## Premises and conventions

A target is bombarded by ions of a process gas and by ions of its own element. The latter are called target ions. All ions are singly charged, and all fluxes are averages over the target area, counted as particles per area and time. The derivation rests on these premises.

1. The impact of a target ion releases on average $Y$ atoms of the target element. This number is the self-sputtering yield; it includes the projectile if that is reflected. The impact of a gas ion releases on average $Y_g$ atoms of the target element.
2. A released atom is ionised with probability $\alpha$. Once ionised, it returns to the target with probability $\beta$. Both probabilities hold whatever the number of atoms released in the same impact.
3. A released atom that does not return as an ion leaves the system for good.
4. The quantities $Y$, $Y_g$, $\alpha$ and $\beta$ are constants, the same for every generation of ions and independent of the fluxes.

The probability that a released atom comes back as an ion is the product of the ionisation probability and the conditional return probability,

$$p=\alpha\beta,\qquad 0\le p\le 1. \tag{1}$$

## Successors of one target ion

Suppose that one impact releases $n$ atoms. Each of them contributes one returning ion with probability $p$ and none with probability $1-p$, so its mean contribution is $p$. Means add, and the mean number of returning ions is therefore $np$. Averaging over $n$, whose mean is $Y$, gives the mean number of successors of a target ion:

$$\Pi=pY=\alpha\beta Y. \tag{2}$$

The same argument with $Y_g$ in place of $Y$ shows that a gas ion produces on average $pY_g$ target ions that strike the target. These are the seeds of the self-sputtering chain.

## Amplification of a seed

Count a seed as generation zero and let $N_k$ be the mean number of target ions in generation $k$ that descend from it. Each member of a generation has $\Pi$ successors on average, so

$$N_{k+1}=\Pi N_k,\qquad N_0=1,\qquad N_k=\Pi^k. \tag{3}$$

The first $K$ generations contain $S_K=1+\Pi+\dots+\Pi^{K-1}$ impacts on average. Multiplication by $\Pi$ shifts every term by one place. In the difference $S_K-\Pi S_K$ all terms cancel except the first and the last, which leaves $1-\Pi^K$. Hence, for $\Pi\ne1$,

$$S_K=\frac{1-\Pi^K}{1-\Pi}. \tag{4}$$

For $0\le\Pi<1$ the power $\Pi^K$ tends to zero as $K$ grows. The numbers of impacts are non-negative, so the mean of their total equals the sum of their means. One seed thus leads to

$$M=\lim_{K\to\infty}S_K=\frac{1}{1-\Pi} \tag{5}$$

target-ion impacts on average, its own included. For $\Pi\ge1$ every term of the sum is at least 1, and the sum diverges.

## Steady fluxes with gas ions present

Let $J_g$ be the constant flux of gas ions to the target, $J_m$ the flux of target ions to it, and $\Gamma$ the flux of released target atoms. In a steady state the premises give two balances:

$$\Gamma=Y_gJ_g+YJ_m,\qquad J_m=p\,\Gamma. \tag{6}$$

Insertion of the second into the first gives $\Gamma=Y_gJ_g+\Pi\Gamma$, or $(1-\Pi)\Gamma=Y_gJ_g$. For $\Pi<1$ it follows that

$$\Gamma=\frac{Y_gJ_g}{1-\Pi},\qquad J_m=\frac{pY_gJ_g}{1-\Pi}. \tag{7}$$

The released flux is the directly gas-sputtered flux $Y_gJ_g$ multiplied by $M$. The target-ion flux is the seed flux $pY_gJ_g$ multiplied by the same $M$, in agreement with the sum over generations.

The total ion flux follows a different law, because the gas ions themselves are not multiplied:

$$J_g+J_m=J_g\,\frac{1-\Pi+pY_g}{1-\Pi}
=J_g\,\frac{1-p(Y-Y_g)}{1-\Pi}. \tag{8}$$

It equals $MJ_g$ if $Y_g=Y$ or $p=0$, and differs from $MJ_g$ otherwise.

## Threshold for operation without gas

To find how the flux evolves, add the premise that the time from the impact of an ion to the return of its successors has one fixed value $\tau$. Let $J_k$ be the target-ion flux at time $k\tau$, with $J_0\ge0$, and let $s=pY_gJ_g$ be the seed flux. Then

$$J_{k+1}=\Pi J_k+s. \tag{9}$$

For $\Pi\ne1$ the number $J_*=s/(1-\Pi)$ satisfies $J_*=\Pi J_*+s$. Subtracting this from equation (9) gives $J_{k+1}-J_*=\Pi(J_k-J_*)$, and repeated use yields

$$J_k=J_*+\Pi^k(J_0-J_*). \tag{10}$$

For $\Pi<1$ the flux converges to $J_*$, which is the steady value in equation (7). The steady state is therefore reached from any initial flux.

Now remove the gas ions, so that $s=0$. Equation (9) reduces to $J_k=\Pi^kJ_0$, and for $J_0>0$ there are three cases:

- $\Pi<1$: the flux decays to zero.
- $\Pi=1$: the flux keeps its initial value.
- $\Pi>1$: the flux grows without bound as long as the four constants keep their values.

A steady, non-zero flux without gas thus requires

$$\Pi=\alpha\beta Y=1,\qquad\text{that is}\qquad Y=\frac{1}{\alpha\beta}\ge1. \tag{11}$$

The inequality follows from $0<\alpha\beta\le1$; the value zero is excluded because it would make $\Pi$ vanish. The condition $Y\ge1$ is necessary but not sufficient: at $Y=1$ the threshold is met if and only if $\alpha=\beta=1$.

If $Y<1$, then $\Pi=pY\le Y<1$ for every allowed $\alpha$ and $\beta$. Such a target cannot sustain itself without gas. Since $1/(1-\Pi)$ increases with $\Pi$, its amplification is bounded by

$$M\le\frac{1}{1-Y}\qquad(Y<1). \tag{12}$$

## Flux that leaves the target region

By premise 3 a fraction $1-p$ of the released atoms leaves for good. With equation (7) the outgoing flux is

$$\Gamma_{\rm out}=(1-p)\Gamma=Y_gJ_g\,\frac{1-p}{1-pY}. \tag{13}$$

At fixed $J_g$, $Y_g$ and $Y$, the quotient rule gives

$$\frac{d}{dp}\,\frac{1-p}{1-pY}
=\frac{-(1-pY)+Y(1-p)}{(1-pY)^2}
=\frac{Y-1}{(1-pY)^2}. \tag{14}$$

For $Y<1$ the derivative is negative. More frequent ionisation and return then raise the released flux but lower the outgoing flux: each returning ion removes one atom from the outgoing stream and releases on average fewer than one in exchange.

## Numerical illustration: a model carbon target

Consider a model carbon target under argon ions with a given gas-ion current density of 1 A/cm². The model uses an assumed self-sputtering yield $Y=$ 0.2, an assumed gas-ion yield $Y_g=$ 0.3, an assumed ionisation probability $\alpha=$ 0.3 and an assumed return probability $\beta=$ 0.7. The results below are those of this model. Current densities count ions alone, without emitted electrons, so that a flux $J$ corresponds to a current density $eJ$, where $e$ is the elementary charge.

Equations (1) and (2) give $p=$ 0.210 and $\Pi=$ 0.0420. The remaining quantities follow from the equations listed.

| Quantity | Equation | Value |
|---|---|---|
| Amplification $M$ | (5) | 1.044 |
| Target-ion current density $eJ_m$ | (7) | 0.0658 A/cm² |
| Total ion current density $e(J_g+J_m)$ | (8) | 1.066 A/cm² |
| Released flux $\Gamma$ | (7) | 1.95 × 10¹⁸ cm⁻² s⁻¹ |
| Outgoing flux $\Gamma_{\rm out}$ | (13) | 1.54 × 10¹⁸ cm⁻² s⁻¹ |
| Ratio $\Gamma_{\rm out}/(Y_gJ_g)$ | (13) | 0.825 |
| Yield needed for $\Pi=1$ at the same $\alpha\beta$ | (11) | 4.76 |
| Upper bound on $M$ for any $\alpha,\beta$ | (12) | 1.25 |

Self-sputtering raises the released flux by 4.38 % above the directly gas-sputtered flux. The outgoing flux is nevertheless 17.5 % below the value $Y_gJ_g$ that it would have without returning ions. The yield needed for self-sustainment is 23.8 times the assumed one. Even with every released atom ionised and returned, $\Pi$ would rise to $Y=$ 0.2 and stay below 1, so this model target needs a continuing supply of gas ions.

As $p$ increases, the released flux rises only to 1.25 times the directly gas-sputtered flux, while the outgoing flux falls to zero. The figure shows both fluxes, divided by $Y_gJ_g$, as functions of $p$ at fixed $Y=$ 0.2; the vertical line marks the model target at $p=$ 0.210.

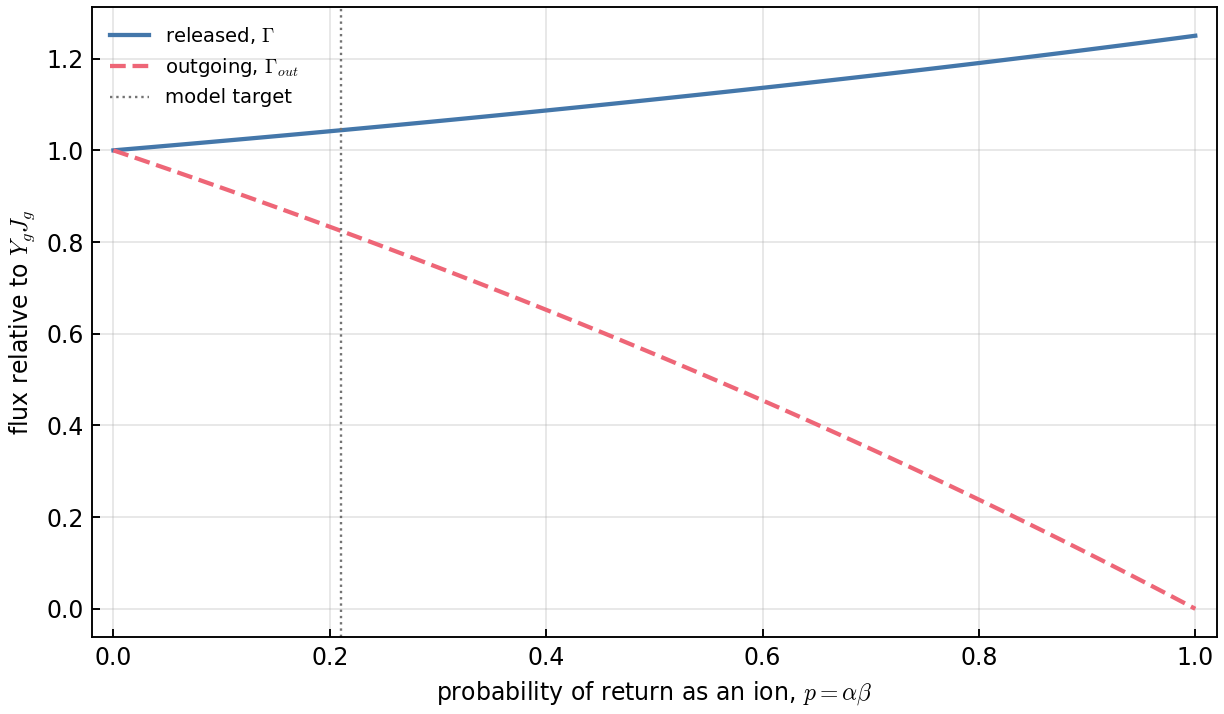

